\subsection*{The result, with its conventions}

The viscosity of an undercooled liquid is modelled by
\begin{equation}
\log_{10}\eta = A+\frac{1}{T\left[W_1e^{-C_1/T}+W_2e^{-C_2/T}\right]},
\qquad C_1>C_2\ge 0,\quad W_1>W_2>0 .
\label{eq:model}
\end{equation}
Here $\eta$ is the viscosity divided by 1~Pa\,s, $T$ is in kelvin, $C_1$ and $C_2$ are in kelvin, and $W_1$ and $W_2$ are in K$^{-1}$. The term with index 1 is called fragile, the term with index 2 strong. Two statements are attached to the formula. The terms are equal at
\begin{equation}
T_x=\frac{C_1-C_2}{\ln(W_1/W_2)},
\label{eq:tx}
\end{equation}
and for $C_2=0$ the low-temperature limit is Arrhenius. The comments below examine the assumption $C_2=0$. Abbreviations used throughout are
\begin{equation}
u=\frac1T,\qquad f=W_1e^{-C_1u},\qquad g=W_2e^{-C_2u},\qquad
y=\log_{10}\eta-A=\frac{u}{f+g}.
\label{eq:abbr}
\end{equation}

\subsection*{On ``the terms are equal''}

The ratio of the terms is
\begin{equation}
\frac fg=\frac{W_1}{W_2}\,e^{-(C_1-C_2)/T}.
\end{equation}
Because $C_1>C_2$, it rises steadily with $T$, from 0 at $T\to0$ to $W_1/W_2$ at $T\to\infty$. Because $W_1>W_2$, it passes through 1, and does so once. Setting it to 1 and taking the logarithm gives (\ref{eq:tx}). The fragile term is the larger one above $T_x$, the strong term below. Nothing in this step needs $C_2=0$.

The terms stand in a denominator, so the larger term controls the viscosity. At $T_x$ the value of $y$ is half of what either term would give alone.

\subsection*{On ``the low-temperature limit is Arrhenius''}

This is where $C_2=0$ enters. Arrhenius behaviour means that $y$ is linear in $u$, so the slope decides. Differentiating (\ref{eq:abbr}) with $f'=-C_1f$ and $g'=-C_2g$ gives
\begin{equation}
\frac{dy}{du}=\frac{1+\bar C\,u}{f+g},\qquad
\bar C=\frac{C_1f+C_2g}{f+g}.
\label{eq:slope}
\end{equation}
For $C_2=0$ the strong term is the constant $W_2$. As $u\to\infty$, $f$ vanishes exponentially, hence $\bar Cu\to0$ and the slope tends to $1/W_2$. The curve also approaches a definite line, since
\begin{equation}
y-\frac{u}{W_2}=-\frac{u}{W_2}\,\frac{f}{W_2+f}\longrightarrow 0 .
\end{equation}
The intercept of that line is $A$, and its activation energy is $k_{\mathrm B}\ln 10/W_2$.

For $C_2>0$ both $f$ and $g$ vanish as $u\to\infty$, while $\bar C u$ is positive. The slope (\ref{eq:slope}) then grows without bound. A small $C_2$ therefore does not give a nearly Arrhenius limit; it gives no Arrhenius limit. The expansion of the strong term alone shows why:
\begin{equation}
\frac{u}{g}=\frac{u}{W_2}\left(1+C_2u+\frac{C_2^2u^2}{2}+\dots\right).
\end{equation}
The first correction is small while $T\gg C_2$, and it equals the leading term at $T=C_2$. The limits $C_2\to0$ and $T\to0$ cannot be exchanged. A correction in powers of $C_2$ has to be stated at a fixed, finite temperature.

\subsection*{A model melt for the sizes}

The setting is an AgInSbTe melt whose crossover lies well above its glass transition. It is represented by a model with assumed parameters, so the numbers below belong to the model and not to the alloy. The glass transition temperature $T_g$ is defined by $\eta=10^{12}$ in the units above, and is assumed to be 440~K. The span
\begin{equation}
D=12-A=y(T_g)
\end{equation}
is assumed to be 15 decades. The fragile term has an assumed $C_1$ of 4000~K. The crossover of the model with $C_2=0$, written $T_0$, is assumed to be 600~K.

Let $w$ be the value of $W_2$ in this reference model. Then $W_1=w\,e^{C_1/T_0}$, and the strong term's share of the denominator at $T_g$ is
\begin{equation}
\varphi=\frac{w}{w+W_1e^{-C_1/T_g}}
=\frac{1}{1+e^{-C_1(1/T_g-1/T_0)}} .
\end{equation}
The condition $y(T_g)=D$ gives $w=\varphi/(DT_g)$. The numbers are $\varphi=$ 0.919, $1/w=$ 7180~K and $W_1=$ 0.109~K$^{-1}$. To drop the assumption, $C_2$ is given an assumed value of 200~K; two further assumed values, 100~K and 400~K, appear in the table below.

\subsection*{On ``the first correction'': what is held fixed?}

The quick answer keeps $W_1$, $C_1$ and $W_2=w$ and inserts $C_2$ into (\ref{eq:tx}):
\begin{equation}
T_x=T_0\left(1-\frac{C_2}{C_1}\right).
\label{eq:naive}
\end{equation}
The crossover falls, linearly in $C_2$ without higher terms. For $C_2=$ 200~K it falls by 30~K.

This compares two different liquids. With $W_2$ fixed, the strong term at $T_g$ shrinks by the factor $e^{-C_2/T_g}$, and
\begin{equation}
y(T_g)=\frac{D}{1-\varphi+\varphi\,e^{-C_2/T_g}} .
\end{equation}
In the model the viscosity at the old $T_g$ rises by 7.6 decades. The temperature 440~K is then no longer the glass transition, and (\ref{eq:naive}) mixes the effect of curvature in the strong term with that of a stiffer liquid.

\subsection*{The correction at a fixed glass transition}

Now keep $A$, $W_1$, $C_1$ and $T_g$. Since $y(T_g)=D$ and the fragile term are unchanged, the strong term at $T_g$ must be unchanged too:
\begin{equation}
W_2e^{-C_2/T_g}=w\quad\Longrightarrow\quad W_2=w\,e^{C_2/T_g}.
\label{eq:anchor}
\end{equation}
With $\ln(W_1/w)=C_1/T_0$, equation (\ref{eq:tx}) becomes
\begin{equation}
T_x=\frac{C_1-C_2}{C_1/T_0-C_2/T_g}
=T_0\,\frac{1-\varepsilon}{1-\varepsilon\,T_0/T_g},
\qquad \varepsilon=\frac{C_2}{C_1}.
\label{eq:full}
\end{equation}
Subtracting $T_0$ gives the whole shift,
\begin{equation}
T_x-T_0=\frac{\varepsilon\,T_0\,(T_0/T_g-1)}{1-\varepsilon\,T_0/T_g},
\label{eq:shift}
\end{equation}
and its first-order part is
\begin{equation}
\delta T_x=\frac{C_2}{C_1}\,T_0\left(\frac{T_0}{T_g}-1\right).
\label{eq:first}
\end{equation}
The condition $W_1>W_2$ now reads $C_2<C_1T_g/T_0$, which keeps the denominator of (\ref{eq:shift}) positive. All three values of $C_2$ satisfy it.

The sign has reversed: for $T_0>T_g$ the crossover rises. The reason is visible in (\ref{eq:anchor}). The strong term is pinned at $T_g$ and grows on heating when $C_2>0$. Above $T_g$ it exceeds its old constant value $w$, so the fragile term overtakes it at a higher temperature. The factor $T_0/T_g-1$ measures the distance over which this growth acts. A crossover at $T_g$ itself would not move.

\subsection*{How large it is}

For $C_2=$ 200~K, (\ref{eq:first}) gives a rise of 10.9~K and (\ref{eq:shift}) a rise of 11.7~K. The table compares the three values. The last column is the steepness $m$ derived in the final comment.

\begin{center}
\begin{tabular}{ccccc}
\hline
$C_2$ (K) & fall, $W_2$ fixed (K) & rise, first order (K) & rise, full (K) & $m$ \\
\hline
100 & 15 & 5.45 & 5.65 & 29.2 \\
200 & 30 & 10.9 & 11.7 & 32.4 \\
400 & 60 & 21.8 & 25.3 & 38.6 \\
\hline
\end{tabular}
\end{center}

The full rise is the first-order rise divided by $1-\varepsilon T_0/T_g$. The first-order formula thus misses the fraction $\varepsilon T_0/T_g$ of the full shift, which is 6.8 per cent for the middle row.

Which way does the crossover move as $C_2$ grows, and how well does the first-order formula follow it? The figure shows $T_x$ against $C_2$, beyond the range of the table, for $C_1=$ 4000~K and $T_0=$ 600~K, with either $W_2$ or the glass transition at $T_g=$ 440~K held fixed. The crossover falls in the first case and rises in the second, where the full curve bends upwards away from the first-order line.

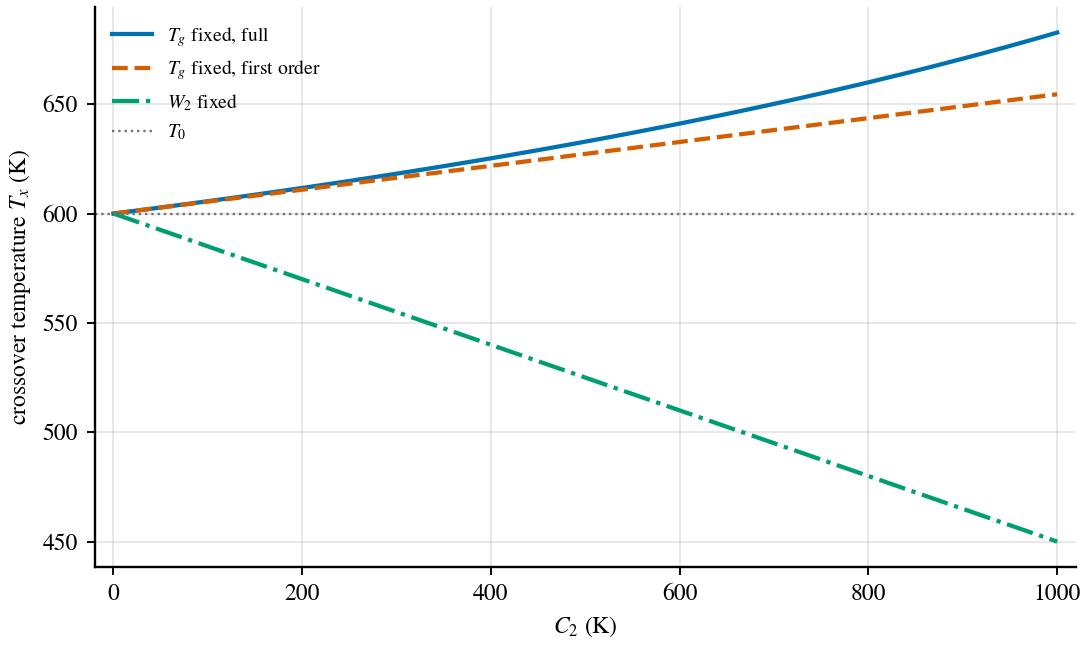

\subsection*{What happens to the viscosity at the old crossover}

At $T_0$ the fragile term equals $w$, and the pinned strong term equals $w\,e^{x}$ with
\begin{equation}
x=C_2\left(\frac1{T_g}-\frac1{T_0}\right).
\end{equation}
Writing $y_0=1/(2wT_0)$ for the value at $C_2=0$,
\begin{equation}
y(T_0)=\frac{1}{T_0w(1+e^x)}=y_0\left(1-\tanh\frac x2\right)
=y_0\left(1-\frac x2+\frac{x^3}{24}-\dots\right).
\label{eq:visc}
\end{equation}
The quadratic term is absent because $\tanh$ is odd. For $C_2=$ 200~K the first-order term lowers $\log_{10}\eta$ by 0.363, and the full expression by 0.362. The viscosity at 600~K is divided by 2.30, although the viscosity at $T_g$ has not changed.

\subsection*{On reading $C_2$ from the slope at the glass transition}

Define the steepness $m$ as the derivative of $\log_{10}\eta$ with respect to $T_g/T$ at $T=T_g$. Equation (\ref{eq:slope}), with $1/[T_g(f+g)]=D$, gives
\begin{equation}
m=D\left[1+(1-\varphi)\frac{C_1}{T_g}+\varphi\frac{C_2}{T_g}\right].
\label{eq:m}
\end{equation}
Under the pinning (\ref{eq:anchor}) $\varphi$ does not depend on $C_2$, so $m$ is linear in $C_2$. In the model $m$ is 26.1 for $C_2=0$ and 32.4 for $C_2=$ 200~K. The matching apparent activation energies at $T_g$, $k_{\mathrm B}T_gm\ln10$, are 2.28 and 2.82~eV.

The case $C_2=0$ is itself not yet at its Arrhenius limit at $T_g$. The limiting line has the activation energy $k_{\mathrm B}\ln10/w$, which is 1.43~eV. The difference comes from the fragile term: its share $1-\varphi$ is 0.081, but it enters (\ref{eq:m}) multiplied by $C_1/T_g$, which is 9.09. A slope above the limiting one is therefore no proof that $C_2>0$. The fragile contribution has to be removed first:
\begin{equation}
C_2=\frac{T_g}{\varphi}\left[\frac mD-1-(1-\varphi)\frac{C_1}{T_g}\right].
\end{equation}
With $D$, $T_g$, $W_1$ and $C_1$ known, this fixes $C_2$ from the slope, and (\ref{eq:full}) then gives the crossover without the assumption $C_2=0$.